# Mandel Q of a fluorescing transmon: the assumption of purely radiative damping

A two-level emitter with energy decay rate $\gamma$, driven on resonance at Rabi frequency $\Omega$, emits photons more regularly than a Poisson source. If each photon is counted with probability $\eta$ and the damping is purely radiative, the Mandel parameter for long counting windows is

$$Q_0=-\frac{3\eta s}{(1+s)^2},\qquad s=\frac{2\Omega^2}{\gamma^2},\tag{1}$$

with the minimum $-3\eta/4$ at $s=1$. The assumption examined here is that of purely radiative damping. We drop it by letting the transition frequency fluctuate, and recover (1) when the fluctuations vanish.

## From pair correlations to count noise

Let $N$ be the number of detector clicks in a window of length $T$. The click stream is stationary with mean rate $R$, so $\langle N\rangle=RT$. The Fano factor $F$ and the Mandel parameter $Q$ are defined by

$$F=\frac{\operatorname{Var}N}{\langle N\rangle},\qquad Q=F-1.$$

Poisson shot noise has $Q=0$, and a quieter stream has $Q<0$.

Define the correlation function $g^{(2)}$ so that $R^2g^{(2)}(|t-t'|)\,dt\,dt'$ is the probability of one click in $dt$ and another in $dt'$. Counting the ordered pairs in the window gives

$$\langle N(N-1)\rangle=2R^2\int_0^T(T-\tau)\,g^{(2)}(\tau)\,d\tau.$$

Subtract $\langle N\rangle^2=2R^2\int_0^T(T-\tau)\,d\tau$ and divide by $RT$. With $h=g^{(2)}-1$,

$$Q(T)=\frac{2R}{T}\int_0^T(T-\tau)\,h(\tau)\,d\tau.\tag{2}$$

If $h$ decays exponentially, the long-window limit is

$$Q_\infty=-2R\tau_a,\qquad \tau_a=-\int_0^\infty h(\tau)\,d\tau.\tag{3}$$

The antibunching time $\tau_a$ is the net area of the dip of $g^{(2)}$ below 1. Equations (2) and (3) contain no assumption about the damping mechanism.

## Where the assumption enters

The results below rest on these premises:

- The transmon is modelled as two levels, $|g\rangle$ and $|e\rangle$, with lowering operator $\sigma=|g\rangle\langle e|$. It is driven at its mean transition frequency, in the rotating-wave approximation.
- It terminates a transmission line at zero temperature and decays into that line, without memory, at rate $\gamma$.
- The reflected drive is cancelled ahead of the detector, so the counted field is proportional to $\sigma$. The detector has no dark counts or dead time.
- The transition frequency carries Gaussian white noise $\xi(t)$ of zero mean, with $\langle\xi(t)\xi(t')\rangle=2\gamma_\varphi\,\delta(t-t')$.

In the frame rotating with the drive, the Hamiltonian is

$$H/\hbar=\tfrac12\Omega\,(\sigma+\sigma^\dagger)+\xi(t)\,\sigma^\dagger\sigma.$$

During a short interval $dt$, the noise rotates the density-matrix element $\rho_{ge}$ by a Gaussian phase of variance $2\gamma_\varphi\,dt$, independent of the earlier state. Averaging over this phase multiplies $\rho_{ge}$ by $e^{-\gamma_\varphi dt}$. Radiation damps the same element at rate $\gamma/2$, so the coherence decays at the total rate

$$\Gamma=\frac{\gamma}{2}+\gamma_\varphi.$$

**Purely radiative damping is the statement $\Gamma=\gamma/2$**, meaning that the pure dephasing rate $\gamma_\varphi$ is zero. It enters through the second of the Bloch equations for the noise-averaged variables $p=\rho_{ee}$ and $v=\operatorname{Im}\rho_{ge}$:

$$\dot p=-\gamma p+\Omega v,\qquad \dot v=-\Gamma v+\tfrac12\Omega\,(1-2p).$$

Eliminating $v$ gives a damped second-order system,

$$\ddot p+a\dot p+bp=\tfrac12\Omega^2,\qquad a=\gamma+\Gamma,\quad b=\gamma\Gamma+\Omega^2.\tag{4}$$

Its steady state is $p_{\rm ss}=\Omega^2/2b$, and the detected rate is $R=\eta\gamma p_{\rm ss}$.

## Dropping the assumption

A click leaves the qubit in $|g\rangle$, and the white noise after the click is independent of the noise before it. Hence $g^{(2)}(\tau)=p(\tau)/p_{\rm ss}$, where $p(\tau)$ solves (4) starting from $p=v=0$. In terms of $h$,

$$\ddot h+a\dot h+bh=0,\qquad h(0)=-1,\quad \dot h(0)=0.\tag{5}$$

Thus $g^{(2)}(0)=0$ for any $\gamma_\varphi$: dephasing changes the recovery after a click and leaves the zero-delay value intact.

Because $a$ and $b$ are positive, $h$ decays exponentially. Integrating (5) from zero to infinity gives $a-b\tau_a=0$, so $\tau_a=a/b$.

Introduce the dephasing ratio $x=2\gamma_\varphi/\gamma$ and keep $s=2\Omega^2/\gamma^2$ as the measure of drive power. Then $a=\gamma(3+x)/2$ and $b=\gamma^2(1+x+s)/2$, so

$$R=\frac{\eta\gamma s}{2(1+x+s)},\qquad \tau_a=\frac{3+x}{\gamma(1+x+s)}.$$

Equation (3) now gives

$$Q_\infty=-\frac{\eta s\,(3+x)}{(1+x+s)^2},\tag{6}$$

which reduces to (1) at $x=0$.

## The first correction

To first order in $x$ at fixed $s$, the two factors in (3) change by

$$\frac{\delta R}{R}=-\frac{x}{1+s},\qquad \frac{\delta\tau_a}{\tau_a}=\frac{x\,(s-2)}{3(1+s)}.$$

Adding these fractions and multiplying by $Q_0$ yields

$$Q_\infty=Q_0+\eta x\,\frac{s\,(5-s)}{(1+s)^3}+O(x^2).\tag{7}$$

At $s=1$ the correction is $+\eta x/2$. Three quarters of it comes from the lower count rate and one quarter from the shorter antibunching time. For $s>5$ the correction is negative, because $\tau_a$ then grows by a larger fraction than $R$ falls.

To find the best drive, rewrite (6) as

$$Q_\infty=-\frac{\eta(3+x)}{4(1+x)}+\frac{\eta(3+x)(s-1-x)^2}{4(1+x)(1+x+s)^2}.$$

The second term is non-negative and vanishes at $s=1+x$. At that drive $R=\eta\gamma/4$, and

$$Q_{\min}=-\frac{3\eta}{4}+\Delta,\qquad \Delta=\frac{\eta x}{2(1+x)}.\tag{8}$$

The first-order term $\eta x/2$ therefore overstates the shift of the minimum by the factor $1+x$. Retuning the drive from $s=1$ to $s=1+x$ gains an amount of order $x^2$, so it cannot remove the first-order penalty.

## Size for a transmon on a line

Take a model transmon with the assumed values $\gamma/2\pi$ = 10 MHz, $\gamma_\varphi/2\pi$ = 0.2 MHz and $\eta$ = 0.95. All numbers below belong to this model.

The dephasing ratio is $x$ = 0.040. The best drive is $\Omega/2\pi$ = 7.21 MHz, and the detected rate is 1.49 × 10⁷ counts per second. Dephasing moves the minimum of $Q_\infty$ from -0.7125 to -0.6942. The shift is $\Delta$ = 0.0183, against the first-order value 0.0190.

By (8), the Fano factor at the best drive is the sum of an ideal floor, a detection-loss term and the dephasing term:

$$F_{\min}=\frac14+\frac{3(1-\eta)}{4}+\Delta.$$

Relative to $x=0$, the magnitude of $Q_{\min}$ falls by the fraction $2x/[3(1+x)]$, while $F_{\min}$ rises by the fraction $2\eta x/[(4-3\eta)(1+x)]$. At $\eta=1$ the second fraction is three times the first. In the model they are 2.6% and 6.4%.

Since $x$ is a ratio of rates, the same frequency noise costs more when the qubit is coupled more weakly to the line. The table adds two smaller assumed linewidths, with $\gamma_\varphi$ and $\eta$ unchanged.

| $\gamma/2\pi$ (MHz) | $x$ | First order, $\eta x/2$ | Full shift, $\Delta$ | $Q_{\min}$ |
|---|---|---|---|---|
| 10 | 0.040 | 0.0190 | 0.0183 | -0.694 |
| 3 | 0.133 | 0.0633 | 0.0559 | -0.657 |
| 1 | 0.400 | 0.1900 | 0.1357 | -0.577 |

The detection-loss term is 0.0375, which exceeds $\Delta$ in the first row and is smaller than $\Delta$ in the other two. For $\eta>3/5$ the two terms are equal at $x=3(1-\eta)/(5\eta-3)$. In the model, dephasing is therefore the larger penalty for $\gamma/2\pi$ below 4.67 MHz.

The Mandel parameter $Q_\infty$ from (6) is plotted against the drive power $s$ for the three linewidths of the table, at $\gamma_\varphi/2\pi$ = 0.2 MHz and $\eta$ = 0.95, together with the purely radiative result (1). As the linewidth shrinks, the minimum becomes shallower and moves to the stronger drive $s=1+x$. Near $s=5$ the curves with dephasing cross the radiative one, and beyond the crossing they lie slightly below it.

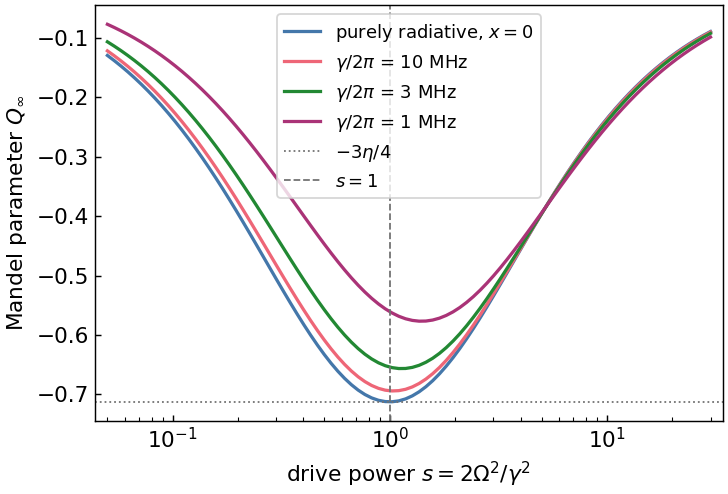

## The finite-window term

Multiplying (5) by $\tau$ and integrating by parts gives

$$\int_0^\infty\tau\,h(\tau)\,d\tau=\frac{b-a^2}{b^2}.$$

Insert this in (2) and set $s=1+x$. Up to terms that decay exponentially with $T$,

$$Q(T)=Q_{\min}+\frac{\eta\,(5+2x+x^2)}{8(1+x)^2\,\gamma T}.$$

The finite-window term is positive, like the dephasing shift, and it equals $\Delta$ at

$$T_*=\frac{5+2x+x^2}{4\gamma\,x(1+x)}.$$

For $\gamma/2\pi$ = 10 MHz this is $T_*$ = 486 ns, or 30.5 radiative lifetimes. The finite-window term is small compared with $\Delta$ for windows with $T\gg T_*$.